\section*{Blocking of a threading arm in strained Si on a relaxed SiGe buffer}

A dislocation that glides through a strained film has two parts. The \emph{threading arm} runs from the interface to the free surface, and the \emph{misfit segment} is the line that the arm leaves behind in the interface as it moves. Each advance of the arm lengthens the misfit segment and relieves some of the film strain. A misfit dislocation that already lies across the path adds its own stress to that of the film. This problem finds the stress that carries the arm past such a crossing line, and the range of film thickness in which the arm can glide but cannot pass.

\subsection*{Statement}

Three (001) Si films, of thicknesses $t_1=18$~nm, $t_2=26$~nm and $t_3=40$~nm, lie on a thick, relaxed SiGe buffer. Before any relaxation the buffer imposes on each film an equal biaxial tensile strain $\varepsilon_0=0.80\,\%$. The top surface is free of traction, and tension counts as positive. The films are linearly elastic, with the compiled stiffness constants of Si (Oses 2018) $C_{11}=165.64$~GPa, $C_{12}=63.94$~GPa and $C_{44}=79.51$~GPa.

The dislocations obey the following five premises. Every threshold found below belongs to this model and its assumed parameters.

\begin{enumerate}
\item \emph{Slip geometry.} The arm is assumed to glide on the (111) plane, with a Burgers vector along $[10\bar{1}]$ of assumed length $b=0.38$~nm. The coordinate $x$ runs along $[1\bar{1}0]$, where the glide plane meets the interface. The coordinate $z$ lies \emph{in the glide plane}, perpendicular to $x$, and runs from $z=0$ at the interface to $z=h$ at the surface. The sense of the dislocation is such that the film stress drives the arm toward $+x$.

\item \emph{Line tension.} The segment drawn out behind the arm costs an energy $T$ per unit length. The assumed value is $T=4$~nN, independent of the depth of the segment and of the film thickness. The upper end of the arm slides freely along the surface.

\item \emph{Crossing line.} A fixed, straight misfit dislocation along $[110]$ pierces the glide plane at $z=0$ and does not react with the arm. It opposes the arm with a resolved shear stress of the assumed form
\begin{equation}\label{eq:obstacle}
\tau_{\mathrm{opp}}(z)=\frac{A}{z},\qquad A=\frac{\mu b}{2\pi(1-\nu)} .
\end{equation}
The amplitude $A$ is set equal to the coefficient of the inverse-distance shear stress on the slip plane of an edge dislocation in an unbounded isotropic solid. The shear modulus $\mu$ and Poisson ratio $\nu$ are the Voigt averages for Si. The profile is taken to be independent of $x$ over the stretch in which the arm passes, and no image stress is added.

\item \emph{Motion.} The arm, or its upper part, moves rigidly along $x$ and advances when the net force on it is positive. The model contains no lattice friction and no thermal activation.

\item \emph{Channel rule.} The band in which the opposing stress exceeds the driving stress is closed to the arm. In the rest of the glide plane, called the channel, the arm feels the film stress alone.
\end{enumerate}

\noindent The tasks are as follows.

\begin{enumerate}
\item[(a)] Find the resolved shear stress $\tau$, the width $h$ of the glide plane in each film, and the amplitude $A$.
\item[(b)] Derive the condition for glide when no crossing line is present.
\item[(c)] Derive the condition for passage over the crossing line, and apply it to the three films.
\item[(d)] Find the range of thickness in which an arm glides but is blocked.
\item[(e)] Drop the channel rule, keep the opposing stress at every height, and find the new threshold.
\item[(f)] Find the strain that the thickest film retains when its arms can no longer pass.
\end{enumerate}

\subsection*{Solution}

Stresses are carried in GPa and lengths in nm. The products that occur are $1~\mathrm{GPa\,nm}=1~\mathrm{N/m}$ and $1~\mathrm{GPa\,nm^2}=1~\mathrm{nN}$.

\subsubsection*{(a) Stress and geometry}

Let the axes 1, 2, 3 be the cube axes, with axis 3 along the film normal. For an in-plane elastic strain $\varepsilon_{11}=\varepsilon_{22}=\varepsilon$, the free surface requires $\sigma_{33}=2C_{12}\varepsilon+C_{11}\varepsilon_{33}=0$, so that $\varepsilon_{33}=-2C_{12}\varepsilon/C_{11}$. Hooke's law for the in-plane stress, $\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_{33}$, then gives
\begin{equation}\label{eq:biaxial}
\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=180.2~\mathrm{GPa}.
\end{equation}
At $\varepsilon=\varepsilon_0$ each film carries $\sigma=1.44$~GPa.

The unit normal of the glide plane is $\mathbf{n}=(1,1,1)/\sqrt{3}$, and the unit slip direction is $\mathbf{s}=(1,0,-1)/\sqrt{2}$. The stress tensor is diagonal, with entries $\sigma$, $\sigma$ and 0. Its resolved shear stress is therefore
\begin{equation}\label{eq:schmid}
\tau=\sum_{i,j}s_i\sigma_{ij}n_j=\sigma\,(s_1n_1+s_2n_2)=\frac{\sigma}{\sqrt{6}}=0.589~\mathrm{GPa}.
\end{equation}

The glide plane is inclined to the interface by an angle $\theta$ with $\cos\theta=n_3=1/\sqrt{3}$. Its width between interface and surface is
\begin{equation}\label{eq:width}
h=\frac{t}{\sin\theta}=\sqrt{\frac{3}{2}}\;t ,
\end{equation}
which gives $h_1=22.0$~nm, $h_2=31.8$~nm and $h_3=49.0$~nm. Equations \eqref{eq:biaxial} to \eqref{eq:width} combine into
\begin{equation}\label{eq:product}
\tau h=\tfrac12 M\varepsilon t ,
\end{equation}
which converts a condition on the product $\tau h$ into a condition on film strain and film thickness.

The Voigt averages of a cubic crystal, with $K$ the bulk modulus, are
\begin{align}
\mu&=\tfrac15\,(C_{11}-C_{12}+3C_{44})=68.0~\mathrm{GPa},\\
K&=\tfrac13\,(C_{11}+2C_{12})=97.8~\mathrm{GPa},\\
\nu&=\frac{3K-2\mu}{6K+2\mu}=0.218.
\end{align}
The amplitude in Eq.~\eqref{eq:obstacle} is then
\begin{equation}
A=\frac{(68.0~\mathrm{GPa})(0.38~\mathrm{nm})}{2\pi\,(1-0.218)}=5.26~\mathrm{GPa\,nm}.
\end{equation}

\subsubsection*{(b) Glide along a clear path}

By the Peach--Koehler law, a resolved shear stress $\tau_{\mathrm{net}}$ exerts a glide force $\tau_{\mathrm{net}}b$ per unit length, normal to the dislocation line. The work done on an element of line is thus $\tau_{\mathrm{net}}b$ times the area that it sweeps.

Consider the part of an arm that reaches from a foot at $z=\zeta$ to the surface, and shift it rigidly by $\delta x$. An element that spans $dz$ sweeps the area $dz\,\delta x$, whatever the shape of the arm. The same shift adds a length $\delta x$ of trailing segment at the level of the foot, at the energy cost $T\,\delta x$. The work minus this cost, divided by $\delta x$, is the net force
\begin{equation}\label{eq:force}
F(\zeta)=b\int_{\zeta}^{h}\tau_{\mathrm{net}}(z)\,dz-T .
\end{equation}

On a clear path $\tau_{\mathrm{net}}=\tau$ at every height, and the force is largest with the foot at the interface, $\zeta=0$. The force and the condition for glide are
\begin{equation}\label{eq:glide}
F_g=\tau bh-T>0\quad\Longleftrightarrow\quad\tau>\tau_g=\frac{T}{bh}.
\end{equation}
The data give $\tau b=0.224$~nN/nm and $T/b=10.5$~GPa\,nm. To pull its trailing segment, the arm needs a width of glide plane greater than
\begin{equation}\label{eq:needed}
\frac{T}{\tau b}=\frac{4~\mathrm{nN}}{0.224~\mathrm{nN/nm}}=17.9~\mathrm{nm}.
\end{equation}
All three widths $h_1$, $h_2$ and $h_3$ exceed this value, so the arm glides along a clear path in each film.

\subsubsection*{(c) Passage over the crossing line}

At the crossing, the film stress and the opposing stress add up to $\tau-A/z$. This sum is negative near the interface and changes sign at
\begin{equation}\label{eq:z0}
z_0=\frac{A}{\tau}=\frac{\mu b}{2\pi(1-\nu)\,\tau}
=\frac{5.26~\mathrm{GPa\,nm}}{0.589~\mathrm{GPa}}=8.94~\mathrm{nm}.
\end{equation}
The crossing line repels the arm up to $z_0$. If $z_0\ge h$, the closed band fills the glide plane and the arm is blocked.

If $z_0<h$, the lower part of the arm is held while the upper part can move on through the channel $z_0<z<h$. The moving part stays joined to the held part by a new trailing segment, which costs $T$ per unit length. Under the channel rule $\tau_{\mathrm{net}}=\tau$ in the channel, and the foot must satisfy $\zeta\ge z_0$. The force in Eq.~\eqref{eq:force} is largest at $\zeta=z_0$, so passage requires
\begin{equation}\label{eq:channel}
F_c=\tau b\,(h-z_0)-T>0 .
\end{equation}

The stress appears here both as a factor and through $z_0$. Equation~\eqref{eq:z0} gives $\tau bz_0=Ab$, and hence $F_c=\tau bh-Ab-T$. Solving $F_c>0$ for the stress yields the passage condition of the channel model:
\begin{equation}\label{eq:result}
\boxed{\;\tau>\tau_c=\frac{1}{h}\left[\frac{T}{b}+\frac{\mu b}{2\pi(1-\nu)}\right]\;}
\end{equation}
Any stress that satisfies Eq.~\eqref{eq:result} has $\tau h>A$, that is, $z_0<h$. The condition therefore includes the requirement that a channel exists.

As long as a channel exists ($z_0<h$), the closed band has the width $z_0=A/\tau$, so the driving force lost in it is $\tau bz_0=Ab$, independent of stress and thickness. The crossing line then acts as an addition $Ab=2.00$~nN to the line tension. At a given thickness it raises the threshold stress by the factor
\begin{equation}\label{eq:ratio}
\frac{\tau_c}{\tau_g}=1+\frac{Ab}{T}=1.50.
\end{equation}

For the thinnest film,
\begin{equation}
\tau_c=\frac{(10.53+5.26)~\mathrm{GPa\,nm}}{22.0~\mathrm{nm}}=0.716~\mathrm{GPa},
\end{equation}
which exceeds the available $\tau=0.589$~GPa. The arm is blocked. In terms of widths, its channel measures $h_1-z_0=13.1$~nm, less than the 17.9~nm demanded by Eq.~\eqref{eq:needed}. The same steps for all three films give the following values.

\begin{center}
\begin{tabular}{cccccl}
\hline
$t$ (nm) & $\tau_g$ (GPa) & $\tau_c$ (GPa) & $F_g$ (nN) & $F_c$ (nN) & Channel model\\
\hline
18 & 0.477 & 0.716 & $0.93$ & $-1.07$ & blocked\\
26 & 0.331 & 0.496 & $3.12$ & $1.12$ & passes\\
40 & 0.215 & 0.322 & $6.96$ & $4.96$ & passes\\
\hline
\end{tabular}
\end{center}

The dependence of the first verdict on the assumed amplitude follows by replacing $A$ with $\chi A$, where $\chi$ is a positive number. The arm in the thinnest film stays blocked as long as $\tau bh_1-\chi Ab-T\le0$, that is, for
\begin{equation}
\chi\ge\frac{\tau h_1-T/b}{A}=0.466.
\end{equation}

\subsubsection*{(d) The blocking window}

Conditions \eqref{eq:glide} and \eqref{eq:result} both have the form $\tau h>S$, with the threshold constants
\begin{equation}
S_g=\frac{T}{b},\qquad S_c=\frac{T}{b}+A=15.8~\mathrm{GPa\,nm}.
\end{equation}
By Eq.~\eqref{eq:product}, each is a condition on the product of elastic strain and film thickness:
\begin{equation}\label{eq:design}
\varepsilon t>\frac{2S}{M}.
\end{equation}
At the strain $\varepsilon_0$, where $M\varepsilon_0=\sigma$, the threshold thicknesses for glide and for passage are
\begin{align}
t_g&=\frac{2S_g}{\sigma}=\frac{2\,(10.53~\mathrm{GPa\,nm})}{1.442~\mathrm{GPa}}=14.6~\mathrm{nm},\\
t_c&=\frac{2S_c}{\sigma}=\frac{2\,(15.79~\mathrm{GPa\,nm})}{1.442~\mathrm{GPa}}=21.9~\mathrm{nm}.
\end{align}
For $t\le t_g$ the arm does not advance. For $t_g<t\le t_c$ it glides until it meets a repelling crossing line and stops there. For $t>t_c$ it passes.

The width of the window is
\begin{equation}
t_c-t_g=\frac{2A}{\sigma}=z_0\sin\theta=7.30~\mathrm{nm},
\end{equation}
which is the height of the closed band measured along the film normal. The film must supply the thickness $t_g$ on top of that band. Read at fixed thickness, Eq.~\eqref{eq:design} shows that the arm in the thinnest film would pass at a strain above $2S_c/(Mt_1)=0.973\,\%$.

\subsubsection*{(e) Keeping the repulsion inside the channel}

Now drop premise 5 and put $\tau_{\mathrm{net}}=\tau-A/z$ into Eq.~\eqref{eq:force}. For a foot at $0<\zeta\le h$ the integral gives
\begin{equation}
F(\zeta)=\tau b\,(h-\zeta)-Ab\ln\frac{h}{\zeta}-T .
\end{equation}
The arm can pass if some level of the foot makes this force positive. The derivatives are
\begin{equation}
\frac{dF}{d\zeta}=-b\left(\tau-\frac{A}{\zeta}\right),\qquad
\frac{d^2F}{d\zeta^2}=-\frac{Ab}{\zeta^2}<0 .
\end{equation}
For $z_0<h$ the maximum lies at $\zeta=A/\tau=z_0$. The lower edge of the channel, imposed by a rule in part (c), thus emerges here as the most favorable level for the trailing segment. For $z_0\ge h$ the integrand is nowhere positive, and the arm is blocked as before.

With the full profile, the largest force for $z_0<h$ is
\begin{equation}\label{eq:full}
F_f=\tau b\,(h-z_0)-Ab\ln\frac{h}{z_0}-T=F_c-Ab\ln\frac{h}{z_0}.
\end{equation}
The logarithm is positive, so $F_f<F_c$. An arm that is blocked in the channel model is therefore blocked under the full profile too, and Eq.~\eqref{eq:result} remains a necessary condition for passage.

To find the new threshold, define the pure numbers $u=h/z_0=\tau h/A$ and $k=T/(Ab)=2.00$. Equation~\eqref{eq:full} becomes $F_f=Ab\,(u-1-\ln u-k)$. The function $u-1-\ln u$ is zero at $u=1$, has the positive slope $1-1/u$ for $u>1$, and grows without bound. There is consequently a single root $u_*>1$ of
\begin{equation}\label{eq:root}
u_*=1+k+\ln u_* ,
\end{equation}
and the arm passes when $\tau h>S_f=u_*A$.

Without the logarithm, Eq.~\eqref{eq:root} returns the channel threshold $u=1+k=3.00$. Repeated substitution into the right side, starting from this value, converges because the slope $1/u$ is at most $1/(1+k)<1$ for $u\ge1+k$. The first two steps give 4.10 and 4.41, and the limit is $u_*=4.51$. Hence
\begin{equation}
S_f=u_*A=23.7~\mathrm{GPa\,nm},\qquad t_f=\frac{2S_f}{\sigma}=32.9~\mathrm{nm}.
\end{equation}
The repulsion inside the channel raises the passage threshold by the factor $u_*/(1+k)=1.50$.

For the three films, in order of increasing thickness, Eq.~\eqref{eq:full} gives $F_f=-2.87$~nN, $-1.42$~nN and $1.56$~nN. The thinnest film blocks the arm in both treatments, and the thickest lets it pass in both. The middle film has $t_c<t_2<t_f$: its arm passes under the channel rule and is blocked under the full profile.

\subsubsection*{(f) Strain retained by the thickest film}

Assume that the moving arms build two equivalent, orthogonal arrays of misfit lines, each of mean spacing $p$, and that no new arms form. Let the Burgers vector components along the lines and normal to the interface cancel on average. An arm is taken to feel the uniform mean stress of the partly relaxed film, together with one crossing line at a time.

A misfit segment along $[1\bar{1}0]$ offsets the film against the buffer, across the line and within the interface, by $b\,\mathbf{s}\cdot(1,1,0)/\sqrt{2}=b/2$. One such offset per distance $p$ relieves the strain $b/(2p)$, so the mean elastic strain is
\begin{equation}\label{eq:relief}
\varepsilon=\varepsilon_0-\frac{b}{2p}.
\end{equation}
As the arrays become denser, $\varepsilon$ and $\tau$ fall, $z_0$ rises and the channel narrows. Relaxation is taken to end when Eq.~\eqref{eq:design} becomes an equality. For a film above the relevant threshold thickness, the retained strain and the final spacing are then
\begin{equation}\label{eq:retained}
\varepsilon_r=\frac{2S}{Mt},\qquad p=\frac{b}{2\,(\varepsilon_0-\varepsilon_r)} .
\end{equation}
For the thickest film the channel model gives
\begin{equation}
\varepsilon_r=\frac{2\,(15.79~\mathrm{GPa\,nm})}{(180.2~\mathrm{GPa})(40~\mathrm{nm})}=0.438\,\%.
\end{equation}
Since $t_3$ exceeds $t_g$, $t_c$ and $t_f$, Eq.~\eqref{eq:retained} applies with each of the three threshold constants.

\begin{center}
\begin{tabular}{lcccc}
\hline
Condition & $S$ (GPa\,nm) & $\varepsilon_r$ (\%) & $M\varepsilon_r$ (GPa) & $p$ (nm)\\
\hline
Clear path & 10.5 & 0.292 & 0.526 & 37.4\\
Channel model & 15.8 & 0.438 & 0.789 & 52.5\\
Full profile & 23.7 & 0.658 & 1.19 & 134\\
\hline
\end{tabular}
\end{center}

The retained fraction $\varepsilon_r/\varepsilon_0$ equals the threshold thickness divided by the film thickness. Under premises 1 to 4 and the mean-strain premises of this part, the model film of 40~nm would keep 37\,\% of its initial strain if crossing lines offered no resistance. With blocking it keeps 55\,\% under the channel rule and 82\,\% under the full profile.

The film thickness $t$ sets the strain $2S/(Mt)$ above which an arm advances, plotted for the three threshold constants at fixed $T=4$~nN and $b=0.38$~nm. The curves cross the imposed strain $\varepsilon_0=0.80\,\%$ at $t_g=14.6$~nm, $t_c=21.9$~nm and $t_f=32.9$~nm, so the point for the thinnest film lies above the clear-path curve only, that for the middle film also above the channel curve, and that for the thickest above all three. A film that starts above the relevant curve relaxes at fixed thickness until it reaches that curve, which then gives its retained strain $\varepsilon_r$.

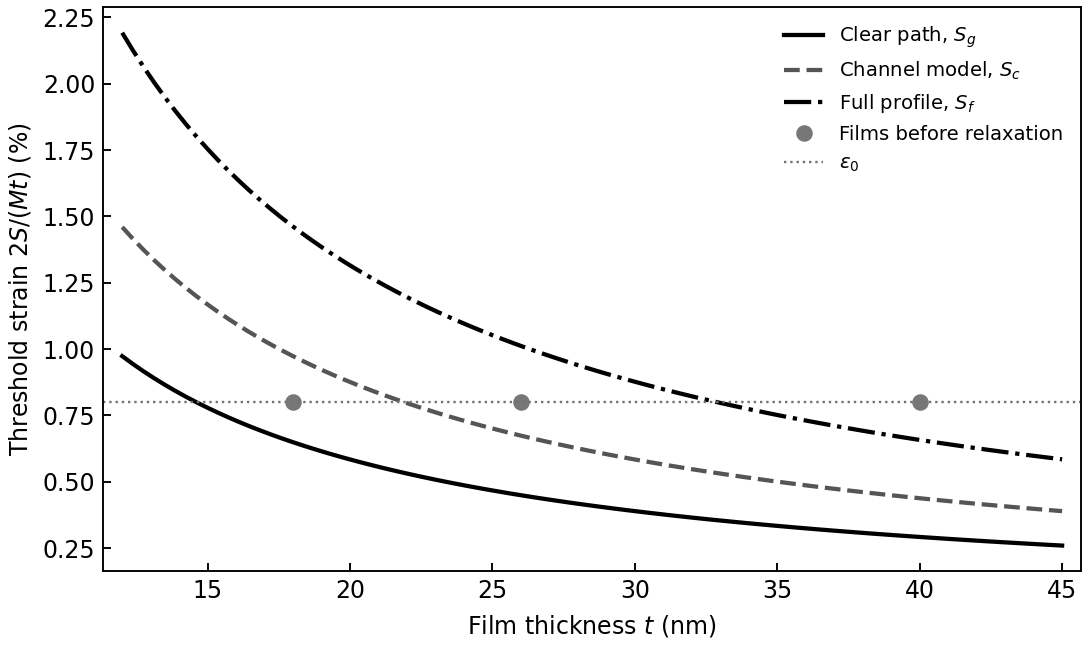

